Injection velocity at arbitrary degeneracy: a wrong attempt with mixed Fermi integrals, and its repair

The injection velocity v_inj of a ballistic transistor is the mean velocity along the channel of the electrons at the top of the source barrier. The attempt in section 2 computes it for a model silicon nFET at 4 K, and that attempt is WRONG: it puts an unnormalized Fermi integral into a formula written for normalized ones and comes out 11.4 % too low. Sections 3 and 4 expose and locate the fault. The result to use is equation (11) in section 5.

1. Model and conventions

The results hold under these premises.

• The electrons are independent and occupy one parabolic two-dimensional subband. Their energy above the subband edge is ε = ħ²k_x²/(2m_x) + ħ²k_y²/(2m_y), with x along the channel. There are two spin states and g_v equivalent valleys, and m_d = √(m_x m_y).

• The motion is semiclassical, without scattering or tunnelling. All quantities are taken at the top of the barrier, where the subband edge lies at E_0.

• States with k_x > 0, the forward states, are filled from the source, whose electrochemical potential is μ_S. Their occupation is f = 1/[1 + exp(ε/k_BT − η)], with η = (μ_S − E_0)/k_BT.

• States with k_x < 0 are filled from the drain, whose electrochemical potential is lower by qV_D, q being the elementary charge. High drain bias means that these states are taken as empty.

• The sheet density n at the top of the barrier is given. The magnitude of the current per unit width is J = q n v_inj.

We label a state by its energy ε and an angle θ:

k_x = √(2m_x ε) cos θ/ħ,   k_y = √(2m_y ε) sin θ/ħ,   v_x = ħk_x/m_x = √(2ε/m_x) cos θ.   (1)

The forward states have −π/2 < θ < π/2. The Jacobian of (1) gives dk_x dk_y = (m_d/ħ²) dε dθ. There are 2g_v/(2π)² states per unit area and per unit area of k-space, so the electron density in an element dε dθ is

dn = [g_v m_d/(2π²ħ²)] f dε dθ.   (2)

Four scales are used below:

N = g_v m_d k_BT/(2πħ²),   v_T = √(2k_BT/(πm_x)),
ε_F = 2πħ²n/(g_v m_d),   v_F = √(2ε_F/m_x).   (3)

By (2), ε_F is the energy up to which n electrons per unit area fill the forward states at T = 0. The Fermi velocity along the channel, v_F, is the value of v_x at ε = ε_F and θ = 0. The definitions also give ε_F/k_BT = n/N.

The two kinds of Fermi integral get different letters. The unnormalized integral is

I_j(η) = ∫₀^∞ u^j du/[1 + exp(u − η)],   (4)

and the normalized one is

F_j(η) = I_j(η)/Γ(j + 1).   (5)

Here Γ(1) = 1 and Γ(3/2) = √π/2. For j = 0 the integrand has the antiderivative −ln[1 + exp(η − u)], so I_0 = F_0 = ln(1 + e^η).

The model nFET has assumed masses m_x = 0.2 m_e and m_y = 0.2 m_e, where m_e is the free-electron mass, and an assumed valley degeneracy g_v = 2. All velocities and currents below belong to this model and are not measured properties of silicon. The operating point is T = 4 K, n = 4 × 10¹² cm⁻² and V_D = 0.1 V. Then

k_BT = 0.345 meV,   ε_F = 47.9 meV,   N = 2.88 × 10¹⁰ cm⁻²,
v_T = 1.39 × 10⁶ cm/s,   v_F = 2.90 × 10⁷ cm/s.

The occupation of a state filled from the drain is less than exp(η − qV_D/k_BT). With the η found in the next section the exponent is -151, so the operating point meets the premise of high drain bias.

2. The WRONG attempt (do not reuse its result)

The attempt starts by finding η from the density:

n = N ln(1 + e^η),   so   η = ln[exp(n/N) − 1] = 138.9.   (W1)

It then takes the formula for the injection velocity at arbitrary degeneracy:

v_inj = v_T F_½(η)/F_0(η).   (W2)

It evaluates the two Fermi integrals, the first in closed form and the second by quadrature:

F_0(η) = ln(1 + e^η) = 138.9,   (W3)

F_½(η) = ∫₀^∞ √u du/[1 + exp(u − η)] = 1091.   (W4)

Inserting both in (W2) gives

v_wrong = 1.09 × 10⁷ cm/s,   J_wrong = q n v_wrong = 700 A/m.   (W5, wrong)

Finally it takes the limit of strong degeneracy. For large η the occupation becomes a step at u = η, the integral in (W4) tends to (2/3)η^(3/2), F_0 tends to η, and ηk_BT tends to ε_F. Hence

v_wrong → (2/3) v_T √η → 2v_F/(3√π) = 0.376 v_F.   (W6, wrong)

Line (W6) gives 1.09 × 10⁷ cm/s, in agreement with (W5). This agreement tests the quadrature but not the formula, since both lines rest on (W4).

3. The symptom: a velocity below the Pauli floor

The velocity at T = 0 can be found without any Fermi integral. The forward states are then full for ε < ε_F and empty above, and by (2) the electrons are spread uniformly in ε and in θ. The mean of cos θ over the forward angles is 2/π. The mean of √ε between 0 and ε_F is (2/3)√ε_F. With v_x from (1), the mean velocity is

v_0 = (2/π)(2/3) v_F = 4v_F/(3π) = 0.424 v_F.   (6)

This contradicts (W6). At the operating point v_0 = 1.23 × 10⁷ cm/s, which is larger than v_wrong.

A finite temperature cannot account for the deficit, because at fixed n the velocity v_0 is a lower bound. To prove this, let s(ε) be the step that equals 1 below ε_F and 0 above, and let f(ε) be any occupation of the forward states that depends on energy alone and gives the same density. The Pauli principle requires 0 ≤ f ≤ 1. Below ε_F, therefore, neither f − s nor √ε − √ε_F is positive, and above ε_F neither is negative. Their product is nowhere negative, so

∫₀^∞ (√ε − √ε_F)(f − s) dε ≥ 0.   (7)

Equal densities mean that ∫(f − s) dε = 0, which removes the term in √ε_F. What remains is ∫√ε f dε ≥ ∫√ε s dε. The angular mean is 2/π for both occupations, and so v_inj ≥ v_0 at every temperature.

The attempt gives v_wrong/v_0 = 0.886. No occupation of this kind can hold so many electrons at so low a mean velocity, so (W5) is impossible under the premises it started from.

The opposite limit gives a second symptom. For η → −∞ the occupation becomes proportional to exp(−ε/k_BT), and the mean forward velocity is that of half a Maxwell distribution:

∫₀^∞ v exp(−m_x v²/(2k_BT)) dv / ∫₀^∞ exp(−m_x v²/(2k_BT)) dv = v_T.

The ratio of Fermi integrals in (W2) must therefore tend to 1. In this limit, however, the integral in (W4) tends to e^η ∫₀^∞ √u e^(−u) du = (√π/2) e^η, while (W3) tends to e^η. The attempt gives (√π/2) v_T.

The two limits are off by the same factor, since (W6) divided by (6) is also √π/2. That factor is Γ(3/2), which points to the normalization of the integral of order ½.

4. The faulty line

The fault is in (W4). Its right side is I_½ as defined in (4), but its left side calls it F_½, and (W2) is written for the normalized function. The line should read

F_½(η) = (2/√π) ∫₀^∞ √u du/[1 + exp(u − η)] = 1232.

Three checks fail to detect this slip. A check of units passes, because Γ(3/2) is a pure number. A check of the density passes, because Γ(1) = 1 makes the two conventions coincide at order 0, so that (W1) and (W3) are right in both. A check of trends passes, because a constant factor cancels from the ratio of the velocities at any two densities or temperatures.

An absolute value at order ½ does tell the conventions apart. At η = 0 the normalized function is F_½(0) = 0.765, and the unnormalized one is I_½(0) = 0.678. Reading a table at η = 0 thus shows which of the two it lists.

5. The mended derivation

We derive the prefactor together with the integrals, keep the unnormalized form (4) throughout, and convert once at the end.

For the density, integrate (2) over the forward states. The angle gives π, and the substitution u = ε/k_BT turns the energy integral into k_BT I_0(η):

n = [g_v m_d/(2π²ħ²)] π k_BT I_0(η) = N I_0(η).   (8)

This confirms (W1). For the current, weight (2) with q v_x from (1). The angle now gives ∫cos θ dθ = 2, and the energy integral gives √(2k_BT/m_x) k_BT I_½(η):

J = q N (2/π) √(2k_BT/m_x) I_½(η).   (9)

Dividing (9) by q times (8) gives the injection velocity in unnormalized integrals:

v_inj = (2/π) √(2k_BT/m_x) I_½(η)/I_0(η).   (10)

Now insert I_½ = (√π/2) F_½ and I_0 = F_0 from (5). The numerical factor becomes (2/π)(√π/2) = 1/√π, so

v_inj = √(2k_BT/(πm_x)) F_½(η)/F_0(η) = v_T F_½(η)/F_0(η).   (11)

Equations (10) and (11) are the same result, each with the prefactor that belongs to its own integrals. The attempt combined the prefactor of (11) with the integrals of (10).

Equation (11) passes both tests of section 3. For η → −∞ each F_j tends to e^η, because the gamma function in (5) cancels the integral of u^j e^(−u). Hence v_inj → v_T.

For large η, the Sommerfeld expansion of the integral of a smooth function H(u) times the Fermi function is ∫₀^η H du + (π²/6) H′(η) + …. With H = √u it gives

I_½(η) = (2/3) η^(3/2) [1 + π²/(8η²) + …].

Also I_0 = ε_F/k_BT = η + ln(1 + e^(−η)), which differs from η by less than e^(−η). Equation (10) then becomes

v_inj = [4v_F/(3π)] [1 + π²/(8η²) + …].   (12)

At strong degeneracy v_inj tends to 4v_F/(3π), and it does so from above, as (7) requires.

6. Size of the error in the model nFET at 4 K

Dividing the attempt's expression by (11) gives

v_wrong/v_inj = I_½/F_½ = √π/2 = 0.8862   (13)

for every η. The wrong velocity and the wrong current are both 11.4 % too low. The reverse mixture, with the prefactor of (10) and the integrals of (11), multiplies the true value by 2/√π and is 12.8 % too high.

At the operating point the mended results are

v_inj = 1.23 × 10⁷ cm/s,   J = 789 A/m.

The attempt falls short by 1.40 × 10⁶ cm/s in velocity and by 89.8 A/m in current (1 A/m equals 1 µA/µm). The whole effect of temperature, the excess of v_inj over v_0, is 0.0064 %, in agreement with the term π²/(8η²) in (12). The error of the slip is more than a thousand times that effect.

Compared with the mended v_inj, the wrong velocity is lower by the same factor √π/2 at every density, as the plot of both against n shows for the model nFET at 4 K. The mended curve tends to the Maxwell limit v_T at low density and approaches the Pauli floor v_0 from above at high density. The wrong curve fails both tests: it lies below v_T at the low end and below the floor at the high end.

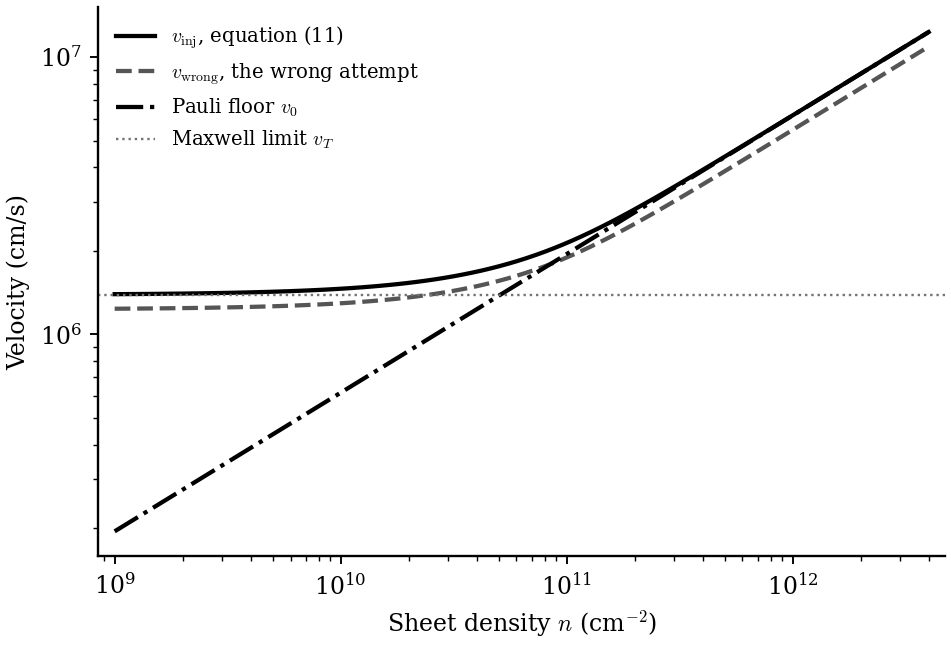

The table follows the model through the range of degeneracy at 4 K. Densities are in cm⁻² and velocities in cm/s.

n | η | floor v_0 | v_wrong | v_inj | v_wrong/v_inj
10⁹ | −3.34 | 1.95 × 10⁵ | 1.24 × 10⁶ | 1.40 × 10⁶ | 0.886
10¹⁰ | −0.879 | 6.16 × 10⁵ | 1.29 × 10⁶ | 1.46 × 10⁶ | 0.886
10¹¹ | 3.44 | 1.95 × 10⁶ | 1.89 × 10⁶ | 2.14 × 10⁶ | 0.886
10¹² | 34.7 | 6.16 × 10⁶ | 5.46 × 10⁶ | 6.16 × 10⁶ | 0.886
4 × 10¹² | 139 | 1.23 × 10⁷ | 1.09 × 10⁷ | 1.23 × 10⁷ | 0.886

In the last two rows the wrong value lies below the floor. In the first row it lies above the floor, and the Maxwell limit is the test that exposes it: there v_inj/v_T = 1.005, whereas v_wrong/v_T = 0.8907.

The error carries over to the ballistic ratio B, defined as a device's current divided by the ballistic current at the same n. Suppose that scattering sends some electrons back while the forward states keep a Fermi distribution. The forward density is then less than n, so η is lower by (8) and the forward current is lower by (9). The backward current subtracts from it, and hence B ≤ 1. For a made-up reading of 740 A/m at the operating point, the mended current gives B = 0.937. The wrong current gives B = 1.06, which breaks this bound.

The error also carries over to a fitted mass. For m_x = m_y = m, definition (3) gives v_F = (ħ/m)√(4πn/g_v), so at strong degeneracy and fixed n the injection velocity is proportional to 1/m. Fitting (W6) to the true limit (6) compensates the missing factor by lowering the mass by √π/2. The fit returns 0.177 m_e for a model whose mass is 0.2 m_e.